# Duty cycle and the Wagner number: comments on one line

> At fixed mean current density $i_m$, under Tafel kinetics without depletion, rectangular pulses of duty cycle $g$ give
> $$\mathrm{Wa}_{\text{pulse}}=\frac{\kappa b g}{i_m L}=g\,\mathrm{Wa}_{\text{dc}},$$
> and a secondary current distribution that is not uniform becomes less uniform.

**Comment 1: symbols and signs.** The duty cycle is $g=t_{\text{on}}/(t_{\text{on}}+t_{\text{off}})$, with $0<g<1$. Cathodic current density $i$ and cathodic overpotential $\eta$ are counted positive, and $\eta=b\ln(i/i_0)$. Thus $b$ is the overpotential per factor $e$ in current. The electrolyte has conductivity $\kappa$, and $L$ is the width of the cathode. The Wagner number compares the differential polarisation resistance with the ohmic resistance of a path of length $L$, both per unit area:
$$\mathrm{Wa}=\frac{\kappa}{L}\frac{d\eta}{di}=\frac{\kappa b}{iL}.$$
A decadic Tafel slope equals $b\ln 10$ and must be divided by $\ln 10$ before it enters here.

**Comment 2: which current enters.** Metal is deposited during the on-time, at the mean density $i_p$ over the cathode. The charge balance over one period is $i_p t_{\text{on}}=i_m(t_{\text{on}}+t_{\text{off}})$, so $i_p=i_m/g$. The slope of the Tafel law has to be taken at this current, where it is $b/i_p=gb/i_m$.

**Comment 3: a derivative that seems to lose the factor.** Written in the mean current, the on-time overpotential is $\eta=b\ln[i_m/(g i_0)]$, and $d\eta/di_m=b/i_m$ contains no $g$. The ohmic drop must then be written in the same variable. It is $i_mL/(g\kappa)$, with derivative $L/(g\kappa)$. The ratio of the two derivatives is again $g\kappa b/(i_mL)$. The factor is lost if the overpotential is differentiated with respect to $i_m$ and the ohmic drop $i_pL/\kappa$ with respect to $i_p$.

**Comment 4: a stamper in numbers.** Take a model bath for nickel on a stamper of width 5 cm, with $i_m=$ 10 mA/cm² and $g=$ 0.2. The conductivity is assumed to be 10 S/m and $b$ is assumed to be 50 mV, a decadic slope of 115 mV. The on-time current density is 50 mA/cm². The Wagner number is 0.100 for direct current and 0.0200 for the pulses. These numbers belong to the model bath.

## First derivation: solve the field near a flat cathode

**Comment 5: the cell.** The cathode lies at $y=0$, $0<x<L$, between insulating walls at $x=0$ and $x=L$. Nothing varies in the third direction. The anode is an unpolarised equipotential surface at $y=H+\varepsilon\cos kx$, with $k=\pi/L$ and small $\varepsilon$. The cathode metal is at zero potential, with the constant equilibrium offset absorbed. The solution potential $\phi$ obeys $\nabla^2\phi=0$, and at the cathode
$$i=\kappa\,\partial_y\phi,\qquad \phi=b\ln(i/i_0).$$

**Comment 6: zeroth and first order.** For $\varepsilon=0$ the on-time solution is $\phi_0=b\ln(i_p/i_0)+i_py/\kappa$. The first-order correction that satisfies Laplace's equation and the wall conditions is
$$\phi_1=\cos kx\,(A\cosh ky+B\sinh ky).$$
Its cathode current is $i_1=\kappa kB\cos kx$, which has zero mean, so the mean stays $i_p$.

Linearising the Tafel law gives $\phi_1(x,0)=(b/i_p)\,i_1$, hence
$$A=\frac{\kappa bk}{i_p}B=\pi\,\mathrm{Wa}_p\,B,\qquad \mathrm{Wa}_p=\frac{\kappa b}{i_pL}.$$
The constant anode potential requires, to first order,
$$\frac{i_p\varepsilon}{\kappa}+A\cosh kH+B\sinh kH=0.$$

**Comment 7: the result of the field solution.** Eliminating $A$ and $B$ gives
$$\frac{i_1}{i_p}=-\delta\cos kx,\qquad
\delta=\frac{\pi\varepsilon/L}{\sinh kH+\pi\,\mathrm{Wa}_p\cosh kH}.$$
The minus sign says that the cathode receives less current where the anode is farther away. At fixed geometry the current enters $\delta$ through $\mathrm{Wa}_p$ alone. The same solution with direct current has $i_m$ in place of $i_p$. With $i_p=i_m/g$,
$$\mathrm{Wa}_p=\frac{\kappa bg}{i_mL}=g\,\mathrm{Wa}_{\text{dc}}.$$
The denominator of $\delta$ grows with the Wagner number, so a smaller $g$ gives a larger relative variation $\delta$.

**Comment 8: from current to thickness.** Each period adds the local charge $i(x)\,t_{\text{on}}$. If a fixed share of that charge deposits metal, the thickness has the same relative variation $\delta$ as the on-time current. The off-time lowers the mean growth rate by the factor $g$ at every point alike, and therefore evens out nothing.

**Comment 9: a factor in Wa is a different factor in thickness.** Dividing the two values of $\delta$ gives
$$\frac{\delta_{\text{pulse}}}{\delta_{\text{dc}}}=\frac{\tanh kH+\pi\,\mathrm{Wa}_{\text{dc}}}{\tanh kH+\pi g\,\mathrm{Wa}_{\text{dc}}}.$$
For $\varepsilon\neq0$ this lies between 1 and $1/g$. It exceeds 1 because $g<1$; it is below $1/g$ because $g\tanh kH<\tanh kH$. For a gap $H$ of 2 cm and an amplitude $\varepsilon$ of 1 mm, the model stamper has $\delta=$ 2.84 % with direct current and 3.62 % with pulses. The Wagner number has changed by a factor of 0.2, the thickness variation by a factor of 1.28.

How much of the change in the Wagner number reaches the thickness? The ratio $\delta_{\text{pulse}}/\delta_{\text{dc}}$ is plotted against the duty cycle for three values of $\mathrm{Wa}_{\text{dc}}$, set by the mean current density, with the gap held at 2 cm and the cathode width at 5 cm. At $\mathrm{Wa}_{\text{dc}}=$ 0.1, the value of the model stamper, the ratio rises only slightly as $g$ falls, whereas at $\mathrm{Wa}_{\text{dc}}=10$ it stays close to the bound $1/g$.

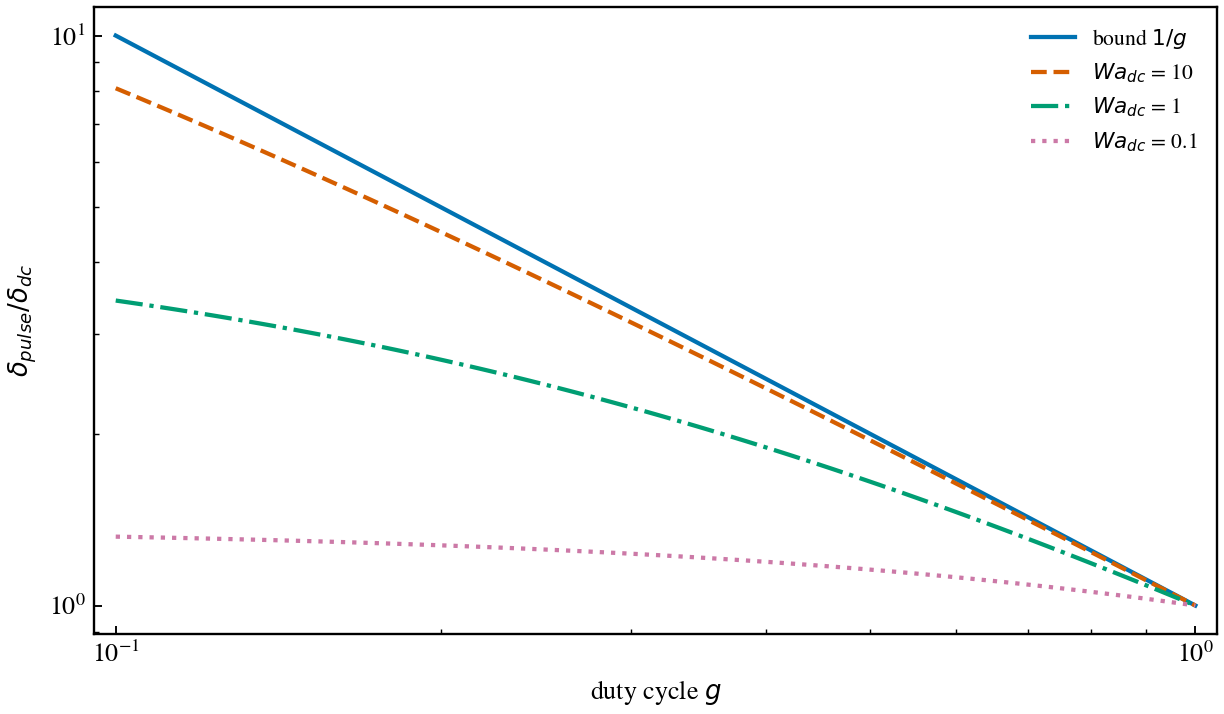

## Second derivation: minimise a functional, for any cell shape

**Comment 10: the functional.** Let $\mathbf J$ be the current density in an electrolyte volume $V$ of any fixed shape, and $\mathbf n$ the normal pointing out of it. On the cathode $C$, $i=\mathbf J\cdot\mathbf n\ge0$. Admissible fields have $\nabla\cdot\mathbf J=0$, no normal component on insulators, and a prescribed total cathode current. Consider
$$G[\mathbf J]=\int_V\frac{|\mathbf J|^2}{2\kappa}\,dV+\int_C b\left[i\ln\frac{i}{i_0}-i\right]dA.$$
The derivative of the second integrand with respect to $i$ is the Tafel overpotential.

**Comment 11: why the physical field minimises it.** The physical field has $\mathbf J=-\kappa\nabla\phi$, with $\phi=\phi_a$ on the anode and $\phi=\phi_c+b\ln(i/i_0)$ on the cathode, where $\phi_c$ is the constant metal potential. For an admissible variation $\delta\mathbf J$, the divergence theorem gives
$$\delta G=-\oint\phi\,\delta\mathbf J\cdot\mathbf n\,dA+\int_C b\ln\frac{i}{i_0}\,\delta i\,dA
=-\phi_a\int_{\text{anode}}\delta\mathbf J\cdot\mathbf n\,dA-\phi_c\int_C\delta i\,dA.$$
The total current is prescribed, so both remaining integrals vanish and $\delta G=0$. The first term of $G$ is strictly convex and the second is convex. The stationary field is therefore the unique minimiser.

**Comment 12: one group remains.** Measure lengths in $L$ and currents in $i_p$: $\mathbf J=i_p\mathbf j$ and $i=i_pu$, where $u$ has mean 1 on the cathode. Define
$$D=\tfrac12\int|\mathbf j|^2\,d^3\rho,\qquad S=\int_C u\ln u\,d^2\rho .$$
Then
$$G=\frac{i_p^2L^3}{\kappa}D+b\,i_pL^2S+\text{constant}
=\frac{i_p^2L^3}{\kappa}\left[D+\frac{\kappa b}{i_pL}S\right]+\text{constant}.$$
The constant depends on the prescribed total current and not on its distribution. For a given shape, the relative distribution is thus fixed by $\kappa b/(i_pL)$. The charge balance turns this group into $\kappa bg/(i_mL)=g\,\mathrm{Wa}_{\text{dc}}$. No linearisation has been made.

**Comment 13: why the distribution gets worse.** Since $u\ln u\ge u-1$, with equality at $u=1$ alone, $S$ is zero for a uniform distribution and positive for any other. It serves here as the measure of non-uniformity. Let $W_1<W_2$ be two Wagner numbers, with different minimisers $(D_1,S_1)$ and $(D_2,S_2)$. Each minimiser wins at its own Wagner number:
$$D_1+W_1S_1<D_2+W_1S_2,\qquad D_2+W_2S_2<D_1+W_2S_1.$$
Adding these gives $(W_1-W_2)(S_1-S_2)<0$, hence $S_1>S_2$. Setting $W_1=g\,\mathrm{Wa}_{\text{dc}}$ and $W_2=\mathrm{Wa}_{\text{dc}}$ proves the penalty.

**Comment 14: the case without a penalty.** Suppose one field minimised the functional at both Wagner numbers. Its dimensionless ohmic drop from the anode plus $W\ln u$ would be constant along the cathode for both values of $W$. Subtracting the two conditions makes $\ln u$ constant, so $u=1$. The penalty is therefore strict unless the distribution is uniform at both Wagner numbers, as between parallel plates that fill an insulating channel.

**Comment 15: a two-path check.** Let two cathode pieces of equal area face a common anode through separate straight channels of lengths $L$ and $2L$, each channel having the area of its cathode piece. With relative currents $v$ and $2-v$, equal total voltage requires
$$v+W\ln v=2(2-v)+W\ln(2-v).$$
This is also the condition for a minimum of $\tfrac12v^2+(2-v)^2+W[v\ln v+(2-v)\ln(2-v)]$, which is $D+WS$ for this cell per unit scaled piece area. With the bath of Comment 4, the near piece grows 1.906 times as fast as the far piece under direct current, and 1.980 times as fast under pulses.

## What the derivations assume

**Comment 16: shared premises.** Both routes take a uniform $\kappa$, an equipotential cathode metal, an unpolarised equipotential anode, and values of $b$ and $i_0$ that are the same everywhere and at both currents. The deposit does not alter the cell shape. The deposition current follows the rectangular pulse, so double-layer charging is left out.

**Comment 17: premises of each route.** The first route assumes the particular cell of Comment 5 and a small anode relief, treated to first order. In return it gives the size of the thickness variation. The second admits any fixed shape and any strength of variation, but assumes that the physical field exists. In return it gives the Wagner group and the direction of the change in $S$, without its size.

**Comment 18: testing the rectangular pulse.** Between parallel plates, a double layer of constant capacitance $c$ per area discharges in the off-time according to $c\,d\eta/dt=-i$. With the Tafel law this becomes $di/dt=-i^2/(cb)$. If the current starts at $i_p$,
$$i=\frac{i_p}{1+t/\tau},\qquad \tau=\frac{cb}{i_p}.$$
The charge deposited in the off-time, as a share of the pulse charge, is
$$f=\frac{\tau}{t_{\text{on}}}\ln\left(1+\frac{t_{\text{off}}}{\tau}\right).$$
During the on-time $c\,d\eta/dt=i_p-i$, so a current that starts below $i_p$ stays below it, and $f$ is an upper bound. For an assumed $c$ of 0.2 F/m² and an on-time of 10 ms, $\tau=$ 20 µs and $f=$ 1.52 %.

**Comment 19: what restores the direct-current value.** At duty cycle $g$, lowering the mean current density from $i_m$ to $gi_m$ brings the on-time density back to $i_m$ and the Wagner number back to $\mathrm{Wa}_{\text{dc}}$. For the model stamper the new mean is 2 mA/cm². At an unchanged deposition efficiency, the same mean thickness then takes $1/g=$ 5 times as long.